# How wrong is a constant-charge adsorption energy in a 4 × 4 Cu(100) cell?

I am computing one step of thiolate accelerator adsorption on a model Cu(100) electrode for a copper plating simulation. One molecule goes from a loosely held state 1 to a bonded state 2. The cell contains the same atoms in both states. My code keeps the electrode charge fixed during the step, but the real electrode is held at a fixed potential. The energies are meant for a kinetic Monte Carlo model.

Data of the model:

- The cell has 4 × 4 surface sites on a square lattice with an assumed spacing $d = 0.255$ nm.
- The interface has an assumed capacitance per area $c = 0.2$ F/m², the same in both states and at every charge.
- At zero electrode charge, the step changes the cell's dipole along the outward normal by an assumed $\Delta\mu = -0.3\ e\,$Å. This counts all charges, including the solvent's response.
- At zero electrode charge, the energy of the step is an assumed $\Delta E = -0.6$ eV.
- The electrode is held at $\phi-\phi_1 = -0.3$ V, where $\phi_1$ is the potential of zero charge of state 1.
- The temperature is $T = 298$ K. The transition state has an assumed fraction $f = 0.5$ of the full shift in the potential of zero charge.

My questions:

1. If I choose the charge so that state 1 has the right potential, how far is the constant-charge energy from the constant-potential one?
2. What are the two energies here?
3. How large must an $n \times n$ cell be to bring the difference for a single event below 20 meV?
4. What does the difference do to the rates?

---

## Answer

**The constant-charge energy is too high by $Cs^2/2$**, where $C$ is the capacitance of the whole cell and $s$ is the shift of the potential of zero charge. For your 4 × 4 cell that is 0.177 eV. For one event with a fixed dipole change, it falls as 1/area.

### 1. Where $Cs^2/2$ comes from

Let $q$ be the electrode charge, balanced by an opposite charge in the electrolyte, and let $\phi$ be the electrode potential relative to the electrolyte interior. State $i$ has potential of zero charge $\phi_i$, with $\phi_2=\phi_1+s$. At fixed capacitance its potential is $\phi_i+q/C$. Charging the electrode from zero to $q$ therefore gives the energy

$$F_i(q)=E_i+\int_0^q\left(\phi_i+\frac{q'}{C}\right)dq' = E_i+\phi_i q+\frac{q^2}{2C}.$$

A potentiostat exchanges charge with the electrode at potential $\phi$. The quantity to minimise is then $G_i(q)=F_i(q)-\phi q$. Completing the square gives

$$G_i(q)=\Omega_i+\frac{(q-q_i)^2}{2C},\qquad q_i=C(\phi-\phi_i),$$

$$\Omega_i=E_i-\frac{C}{2}(\phi-\phi_i)^2 .$$

The minimum $\Omega_i$ is the grand energy at constant potential, and $q_i$ is the charge that the potentiostat establishes.

Now compare the two kinds of step. At fixed $q$ the term $-\phi q$ is the same in both states, so $\Delta F(q)=G_2(q)-G_1(q)$. Hence

$$\Delta F(q)-\Delta\Omega=\frac{(q-q_2)^2-(q-q_1)^2}{2C}.$$

Since $q_1-q_2=Cs$, this becomes

$$\boxed{\Delta F(q)-\Delta\Omega=s\left(q-\frac{q_1+q_2}{2}\right)}$$

The result depends on which charge you hold fixed:

| Fixed charge | $\Delta F-\Delta\Omega$ |
|---|---|
| $q_1$, correct for the initial state | $+Cs^2/2$ |
| $q_2$, correct for the final state | $-Cs^2/2$ |
| $(q_1+q_2)/2$ | $0$ |

Your choice is the first row. After the step at charge $q_1$, the electrode sits at $\phi+s$ instead of $\phi$. Connecting it to the potentiostat lets a charge $-Cs$ flow onto it, and this relaxation lowers $G_2$ by $Cs^2/2$. The constant-charge calculation leaves that relaxation out.

How much energy does the step at fixed $q_1$ miss in your 4 × 4 cell? The plot shows $G_1$ and $G_2$ against the electrode charge, with $\phi-\phi_1=-0.3$ V, $C=1.30\ e/\text{V}$ and $s=0.522$ V held fixed. The vertical step at $q_1$ starts at the minimum of $G_1$ but lands on the slope of $G_2$, 0.177 eV above the minimum at $q_2$.

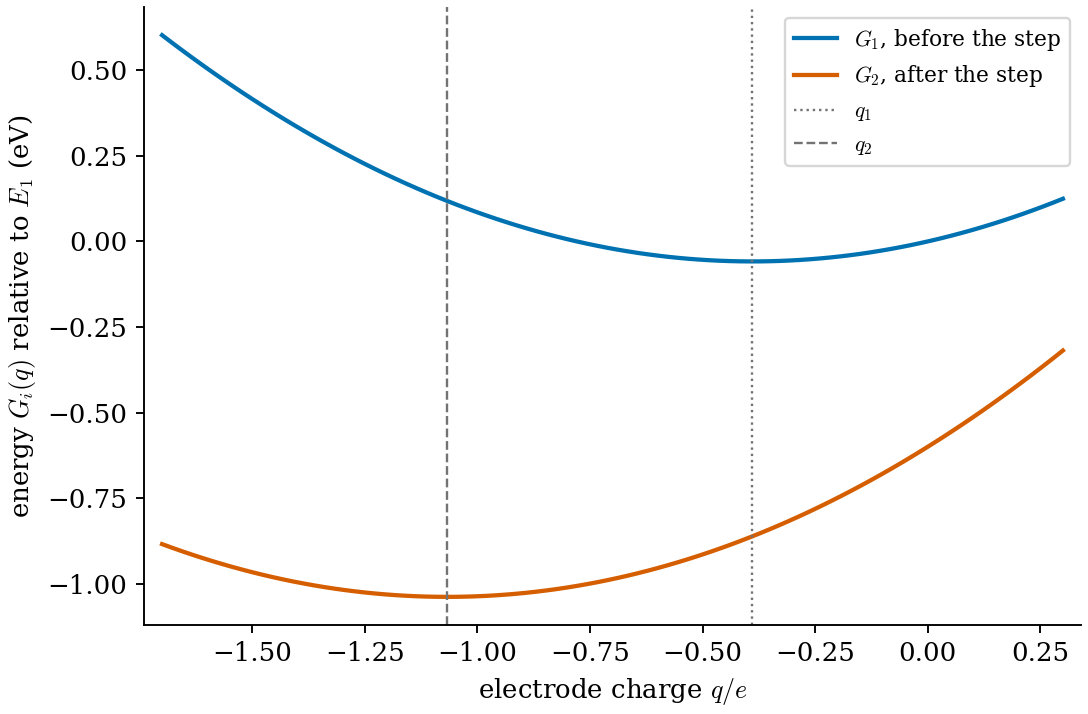

### 2. Numbers for the 4 × 4 cell

It is convenient to work in $e$, V and nm, because $1\ e\times 1$ V $=1$ eV.

**Area and capacitance.** The area is

$$A=(4d)^2=1.04\ \text{nm}^2 .$$

In these units $c=1.25\ e\,\text{V}^{-1}\text{nm}^{-2}$, so

$$C=cA=1.30\ e/\text{V}.$$

**Shift of the potential of zero charge.** Average the charge density over the cell's area and call it $\bar\rho(z)$, with $z$ pointing from metal to electrolyte. At zero electrode charge the averaged field vanishes on both sides of the interface. Integrating Poisson's equation twice gives

$$\phi_{\text{electrolyte}}-\phi_{\text{metal}}=\frac{1}{\varepsilon_0}\int z\,\bar\rho(z)\,dz=\frac{\mu}{\varepsilon_0A}.$$

The electrode potential is measured from the electrolyte, so a change in dipole enters with a minus sign:

$$s=-\frac{\Delta\mu}{\varepsilon_0A}.$$

With $\Delta\mu=-0.0300\ e\,$nm and $\varepsilon_0=0.0553\ e\,\text{V}^{-1}\text{nm}^{-1}$,

$$s=0.522\ \text{V}.$$

**Charges.** The potentiostat would establish

$$q_1=C(\phi-\phi_1)=−0.390\ e,$$

$$q_2=C(\phi-\phi_1-s)=−1.07\ e.$$

The electrode thus takes up $Cs/e=0.678$ electrons per event at constant potential. This is a mean charge, so it need not be a whole number.

**Energies.** At constant charge $q_1$,

$$\Delta F=\Delta E+q_1s=−0.803\ \text{eV}.$$

At constant potential,

$$\Delta\Omega=\Delta E-\frac{C}{2}\left[(\phi-\phi_1-s)^2-(\phi-\phi_1)^2\right]=−0.980\ \text{eV}.$$

Their difference is 0.177 eV. The short formula gives the same:

$$\frac{Cs^2}{2}=\frac12\,(1.30\ e/\text{V})\,(0.522\ \text{V})^2=0.177\ \text{eV}.$$

A neutral cell, $q=0$, would do worse here. The boxed formula then gives an excess of $-s(q_1+q_2)/2=0.380$ eV.

### 3. How large must the cell be?

For one event in a cell of area $A$, both factors depend on the area: $C=cA$ grows, while $s=-\Delta\mu/(\varepsilon_0A)$ shrinks. Therefore

$$\frac{Cs^2}{2}=\frac{cA}{2}\left(\frac{\Delta\mu}{\varepsilon_0A}\right)^2=\frac{K}{A},\qquad K=\frac{c\,(\Delta\mu)^2}{2\varepsilon_0^2}.$$

Your parameters give $K=0.184$ eV nm². With $A=n^2d^2$, the tolerance $\delta=20$ meV requires

$$n>\frac{1}{d}\sqrt{\frac{K}{\delta}}=11.9.$$

The smallest whole number is $n=12$.

| Cell side $n$ | Area (nm²) | $s$ (V) | $Cs^2/2$ (meV) |
|---:|---:|---:|---:|
| 4 | 1.04 | 0.522 | 177 |
| 6 | 2.34 | 0.232 | 78.6 |
| 8 | 4.16 | 0.130 | 44.2 |
| 12 | 9.36 | 0.0580 | 19.6 |

Two points matter when you use this table.

- **It compares two energies in the same cell.** The term $\Delta E$ occurs in both, so any dependence of $\Delta E$ on cell size cancels from the difference. It does not cancel from either energy taken alone.
- **It holds for one event per cell.** If $N$ equal events happen together, with total dipole change $N\Delta\mu$, the difference is $N^2K/A$, or $NK/A$ per event. Enlarging the cell at fixed $N/A$ leaves the difference per event unchanged.

You can also keep the 4 × 4 cell and subtract $Cs^2/2$ from the constant-charge result. Under the premise of fixed $C$, this gives $\Delta\Omega$ for that cell.

### 4. What happens to the rates?

Assume that the transition state also has capacitance $C$ and is the same configuration at constant charge and at constant potential. The derivation then applies to it too, with its potential of zero charge shifted by $fs$. With the charge held at $q_1$, the forward barrier is too high by

$$\frac{C(fs)^2}{2}=f^2\,\frac{Cs^2}{2}=0.0442\ \text{eV}.$$

Take rates proportional to $\exp(-\text{barrier}/k_BT)$, with the same prefactor in both calculations. The forward rate at constant charge is then too small by the factor

$$\exp\left(\frac{f^2Cs^2}{2k_BT}\right)=5.59.$$

The ratio of forward to reverse rate depends on the energy of the whole step. If both rates come from the same constant-charge path at $q_1$, that ratio is too small by

$$\exp\left(\frac{Cs^2}{2k_BT}\right)=977.$$

So correct the initial, transition and final states separately, using $0$, $C(fs)^2/2$ and $Cs^2/2$. Subtracting these from the energies along the path at $q_1$ gives the constant-potential barriers in both directions, and the forward barrier minus the reverse barrier then equals $\Delta\Omega$.